# The K-edge EXAFS equation, built in seven problems

**Lecturer:** First, the conventions. Time runs as $e^{-i\omega t}$, so $e^{ikr}$ is outgoing. The photoelectron energy, counted from the flat potential between the atoms, is $E=\hbar^2k^2/2m$. The atoms are spherical potentials that do not overlap. With $\mu$ the absorption and $\mu_0$ that of the embedded atom without scattering from its neighbours, $\chi=(\mu-\mu_0)/\mu_0$. We write $h_l=j_l+i\,n_l$ for the outgoing spherical Hankel function.

## Problem 1: What does one neighbour send back?

*A plane wave hits an atom with phase shifts $\delta_l$. Find the scattering amplitude in the backward direction.*

**Student:** Why not just call it a reflection coefficient and move on?

**Lecturer:** Because its phase enters the result. The incident wave is $\sum_l(2l+1)i^l j_l(kr)P_l(\cos\theta)$. Outside the atom, the potential turns each $j_l$ into

$$e^{i\delta_l}(\cos\delta_l\,j_l-\sin\delta_l\,n_l)=j_l+i\,e^{i\delta_l}\sin\delta_l\,h_l .$$

The first term is the incident wave and the second is the scattered one. At large $r$, $h_l\to(-i)^{l+1}e^{ikr}/(kr)$, and the factors $i^{l+1}(-i)^{l+1}$ multiply to 1. The scattered wave is therefore $f(\theta)\,e^{ikr}/r$ with

$$f(\theta,k)=\frac1k\sum_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

Since $P_l(-1)=(-1)^l$,

$$f(\pi,k)=\frac1k\sum_l(2l+1)(-1)^l e^{i\delta_l}\sin\delta_l\equiv|f|\,e^{i\phi}.$$

## Problem 2: How much p wave returns?

*The absorber at the origin emits $h_1(kr)\,(\hat e\cdot\hat r)$, where $\hat e$ is the linear polarisation of the X-rays. A neighbour sits at $\mathbf R$. Find the coefficient $a$ of the returning wave $a\,j_1(kr)\,(\hat e\cdot\hat r)$.*

**Student:** The wave reaching the neighbour is spherical. Your $f$ was defined for a plane wave.

**Lecturer:** That is the plane-wave approximation, and we adopt it as a premise: across each atom, the arriving wave is replaced by a plane wave with the amplitude at that atom's centre. We also keep the leading term in $1/(kR)$ of

$$h_1(kR)=-\frac{e^{ikR}}{kR}\left(1+\frac{i}{kR}\right).$$

The amplitude at the neighbour is then $-(\hat e\cdot\hat R)\,e^{ikR}/(kR)$. The backscattered wave near the origin follows from $|\mathbf r-\mathbf R|\approx R-\hat R\cdot\mathbf r$ in the phase:

$$f(\pi,k)\,\frac{e^{ikR}}{R}\,e^{-ik\hat R\cdot\mathbf r}.$$

The p part of $e^{-ik\hat R\cdot\mathbf r}$ is $-3i\,j_1(kr)\,(\hat R\cdot\hat r)$. Split $\hat R$ into a part along $\hat e$, of length $\hat e\cdot\hat R$, and a part perpendicular to it. The first gives

$$a=3i\,(\hat e\cdot\hat R)^2\,\frac{f(\pi,k)}{kR^2}\,e^{2ikR}.$$

**Student:** And the perpendicular part?

**Lecturer:** The dipole operator $\hat e\cdot\mathbf r$ acting on an s core state gives a function proportional to $\hat e\cdot\hat r$. Its overlap with a p wave perpendicular to $\hat e$ vanishes on angular integration.

## Problem 3: How does the returning wave change the absorption?

*Show that $\chi=\mathrm{Re}\,(a\,e^{2i\delta_1})$, where $\delta_1$ is now the p phase shift of the absorber.*

**Student:** An electron that has left has left. How can an echo change whether the photon was absorbed?

**Lecturer:** Fermi's golden rule asks for the final state at the core, and the echo is part of that state. Let $S(\mathbf r)=s(r)\,(\hat e\cdot\hat r)$ be the dipole operator times the real core function. With the outgoing Green function $G$,

$$\sum_f|\langle f|S\rangle|^2\,\delta(E-E_f)=-\frac1\pi\,\mathrm{Im}\,\langle S|G|S\rangle .$$

So we need the wave $\psi=GS$ driven by the source $S$.

Take the absorber alone. Let $u(r)$ be its real regular p solution, equal to $\cos\delta_1 j_1-\sin\delta_1 n_1$ outside. Let $w(r)$ be the solution equal to $e^{i\delta_1}h_1$ outside; its real part is $u$. The Wronskian of $j_1$ and $n_1$ fixes the radial Green function as $-iC\,u(r_<)\,w(r_>)$ with $C=2mk/\hbar^2$. With $M=\int s\,u\,r^2dr$:

- The absorption is proportional to $-\mathrm{Im}\,\langle S|\psi_0\rangle=\frac{4\pi}{3}CM^2$.
- Outside the source, the emitted wave is $-iCM\,e^{i\delta_1}h_1(kr)\,(\hat e\cdot\hat r)$.

By Problem 2, the echo arrives as $-iCM\,e^{i\delta_1}a\,j_1(kr)\,(\hat e\cdot\hat r)$. By Problem 1, the absorber's own potential turns an arriving $j_1$ into $e^{i\delta_1}u$. The added wave at the core is

$$\psi_1=-iCM\,a\,e^{2i\delta_1}\,u(r)\,(\hat e\cdot\hat r),$$

and $-\mathrm{Im}\,\langle S|\psi_1\rangle=\frac{4\pi}{3}CM^2\,\mathrm{Re}\,(a\,e^{2i\delta_1})$. Dividing by the atomic term proves the claim. Inserting $a$ gives, for one neighbour,

$$\chi=-3(\hat e\cdot\hat R)^2\,\frac{|f|}{kR^2}\,\sin(2kR+2\delta_1+\phi).$$

**Student:** So $\delta_1$ is counted twice because the electron crosses the absorber's potential on the way out and again on the way in.

**Lecturer:** Yes. What the echo scatters off the absorber can travel to the neighbours again. Dropping those later trips, and paths that visit several neighbours, is the single-scattering premise.

## Problem 4: Is the minus sign real?

*Test the last formula on a case that needs no partial waves around the absorber: a point dipole source along $z$, no absorber potential, and a pure s-wave scatterer at distance $R$ on the $z$ axis.*

**Student:** Good, because I could lose a sign anywhere in those factors of $i$.

**Lecturer:** In units with $2m/\hbar^2=1$, the free Green function is $G_0=-e^{iks}/(4\pi s)$ at separation $s$. A point dipole responds through $\partial_z\partial_{z'}G$ at the origin. From $-\mathrm{Im}\,G_0=\sin(ks)/(4\pi s)$, the background is $k^3/(12\pi)$.

The scatterer adds

$$G_1(\mathbf r,\mathbf r')=-\frac{f}{4\pi}\,\frac{e^{ik|\mathbf R-\mathbf r|}}{|\mathbf R-\mathbf r|}\,\frac{e^{ik|\mathbf R-\mathbf r'|}}{|\mathbf R-\mathbf r'|}.$$

With $D=\frac{d}{dR}\left(e^{ikR}/R\right)$, the two derivatives produce $D^2$, so

$$\chi=\frac{3}{k^3}\,\mathrm{Im}\,(fD^2).$$

For large $kR$, $D\to ik\,e^{ikR}/R$ and $D^2\to-k^2e^{2ikR}/R^2$. Hence $\chi\to-3|f|\sin(2kR+\phi)/(kR^2)$. This is the formula of Problem 3 with $\delta_1=0$ and $\hat e\parallel\hat R$, minus sign included.

## Problem 5: From one neighbour to a powder

*Sum over shells of $N_j$ atoms at distances $R_j$, with random crystallite orientation.*

**Lecturer:** In single scattering the echoes add. The orientation average of $(\hat e\cdot\hat R)^2$ is $1/3$, which cancels the 3. Each shell then contributes

$$-N_j\,\frac{|f_j|}{kR_j^2}\,\sin(2kR_j+2\delta_1+\phi_j).$$

**Student:** Then a single crystal of fcc copper must give something else.

**Lecturer:** Not for this shell. The 12 nearest neighbours lie along $(\pm1,\pm1,0)/\sqrt2$ and its permutations. Summing products of their components gives $\sum\hat R_\alpha\hat R_\beta=4\,\delta_{\alpha\beta}$. So $3\sum(\hat e\cdot\hat R)^2=12$ for every $\hat e$, the same as in the powder.

## Problem 6: Losses, disorder and the other electrons

*Include a finite electron range, a spread of distances and the response of the remaining electrons.*

**Student:** Three fudge factors?

**Lecturer:** Three premises, each with its own consequence.

**Range.** Let the wave amplitude decay as $e^{-r/\lambda}$ during propagation. The path out and back has length $2R_j$, which gives $e^{-2R_j/\lambda}$. In this convention the intensity decays as $e^{-2r/\lambda}$, so the intensity decay length is $\lambda/2$.

**Disorder.** Let the distance be $R_j+x$, with $x$ Gaussian, of zero mean and variance $\sigma_j^2$. Keep $x$ in the phase and set it to zero in the other factors. Then

$$\langle e^{2ik(R_j+x)}\rangle=e^{2ikR_j}\,e^{-2k^2\sigma_j^2}.$$

**Other electrons.** The core hole can leave them in several final states $n$, with probabilities $p_n$ that sum to 1. Suppose each channel has the same smooth background. Then $\chi=\sum_n p_n\chi_n$. Suppose further that the oscillations of the excited channels cancel in the sum. What remains is $p_0\chi_0$, and we name $p_0=S_0^2$.

Together:

$$\boxed{\chi(k)=-\sum_j\frac{N_jS_0^2\,|f_j(\pi,k)|}{kR_j^2}\,e^{-2R_j/\lambda}\,e^{-2k^2\sigma_j^2}\,\sin(2kR_j+2\delta_1+\phi_j)}$$

## Problem 7: The first shell of fcc copper at 10 K

*(a) Find $\sigma^2$ from the Debye model. (b) Evaluate $\chi$ at $k=$ 8 Å⁻¹ for a model shell.*

**Student:** At 10 K the atoms are frozen. I would set $\sigma^2=0$ and skip part (a).

**Lecturer:** Zero-point motion remains, so let us calculate it. To first order in the displacements, the bond length changes by $(\mathbf u_R-\mathbf u_0)\cdot\hat R$. Each harmonic mode of wavevector $\mathbf q$ and unit polarisation $\mathbf e$, in a crystal of $N$ atoms of mass $M$, contributes to its variance

$$\frac{\hbar}{MN\omega}\,(\mathbf e\cdot\hat R)^2\,(1-\cos\mathbf q\cdot\mathbf R)\,\coth\frac{\hbar\omega}{2k_BT}.$$

The three polarisations at each $\mathbf q$ are orthonormal, so $\sum(\mathbf e\cdot\hat R)^2=1$. The Debye model gives them one sound speed, so they share one $\omega$, which comes out of this sum. The wavevectors fill a sphere of radius $q_D$. Averaging over directions turns the cosine into $\sin(qR)/(qR)$. With $x=q/q_D$, $\kappa=q_DR$ and $\hbar\omega_D=k_B\Theta$,

$$\sigma^2=\frac{3\hbar^2}{Mk_B\Theta}\int_0^1x\left[1-\frac{\sin\kappa x}{\kappa x}\right]\coth\frac{\Theta x}{2T}\,dx .$$

**Student:** Now you need the bond length for $\kappa$.

**Lecturer:** It cancels. An fcc crystal has $\sqrt2/R^3$ atoms per volume, and $q_D^3$ is $6\pi^2$ times that density. So $\kappa=(6\sqrt2\,\pi^2)^{1/3}=$ 4.38. At $T=0$ the hyperbolic factor is 1, and

$$\sigma^2(0)=\frac{3\hbar^2}{Mk_B\Theta}\left[\frac12-\frac{1-\cos\kappa}{\kappa^2}\right].$$

Take $M=$ 63.546 amu and the compiled Debye temperature $\Theta=$ 343 K (listed by Wikipedia, temperature not stated). The zero-point value is 0.00287 Å$^2$. The full integral at 10 K exceeds it by a fraction of 6.8 × 10⁻⁵. In this model the spread at 10 K is almost entirely zero-point motion.

The plot below shows $\sigma^2$ against temperature for the first copper shell, with $M=$ 63.546 amu and $\Theta=$ 343 K held fixed. The full integral starts flat at the zero-point value, then rises and approaches the classical line from above. That line replaces $\coth y$ by $1/y$ in the integral, and only there would the spread vanish at $T=0$.

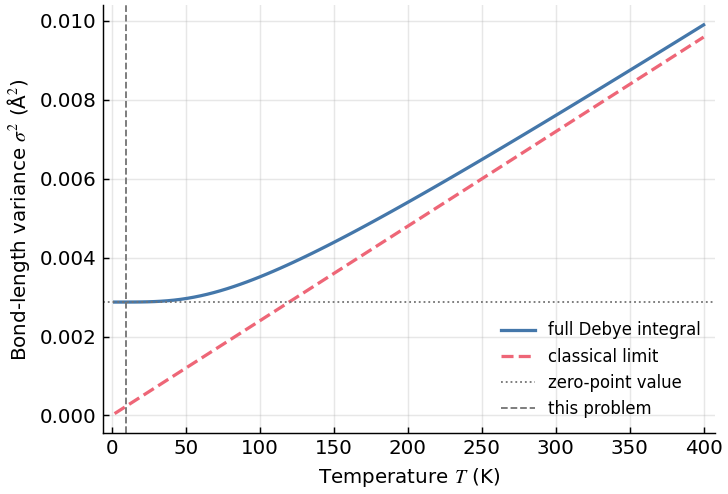

**Student:** Fine, not zero. What does the second term in the bracket do?

**Lecturer:** It is the correlation between the two atoms. Without it the bracket would be $1/2$; with it, the bracket is 0.430. Neighbours that move together leave the bond length unchanged.

For part (b) we need scattering data, and here we use a model shell. All of the following are assumed parameters:

| Quantity | Assumed value |
|---|---|
| Neighbour distance $R$ | 2.55 Å |
| Amplitude decay length $\lambda$ | 10 Å |
| $S_0^2$ | 0.9 |
| Absorber phase shift $\delta_1$ | 0.5 rad |
| Neighbour $\delta_0,\delta_1,\delta_2,\delta_3$ | 2.2, 2.9, 2.4, 0.9 rad |
| Neighbour $\delta_4,\delta_5,\delta_6$ | 0.4, 0.2, 0.1 rad |

Higher neighbour phase shifts are set to zero. The photoelectron energy is 244 eV. The sum of Problem 1 gives $|f|=$ 0.417 Å and $\phi=$ −3.00 rad. The factors are then:

- geometry and scattering, $12\,S_0^2|f|/(kR^2)=$ 0.0865
- range, $e^{-2R/\lambda}=$ 0.600
- disorder, $e^{-2k^2\sigma^2}=$ 0.692
- interference, $\sin(2kR+2\delta_1+\phi)=$ 0.892

Multiplying them, with the minus sign in front, gives

$\chi=$ −0.0321.

**Student:** Negative, so the neighbours reduce the absorption?

**Lecturer:** At this $k$, in this model, yes: the echo meets the outgoing wave so that the p wave at the core is weakened.

**Student:** One last objection. You dropped $i/(kR)$ beside 1 in Problem 2.

**Lecturer:** Here $1/(kR)=$ 0.0490, which is the size of the dropped term relative to the one we kept in $h_1(kR)$. The value of $\chi$ belongs to the model shell and to the plane-wave, single-scattering premises. The value of $\sigma^2$ needs none of the assumed scattering data: it follows from the Debye model, the fcc geometry, the atomic mass and the compiled $\Theta$.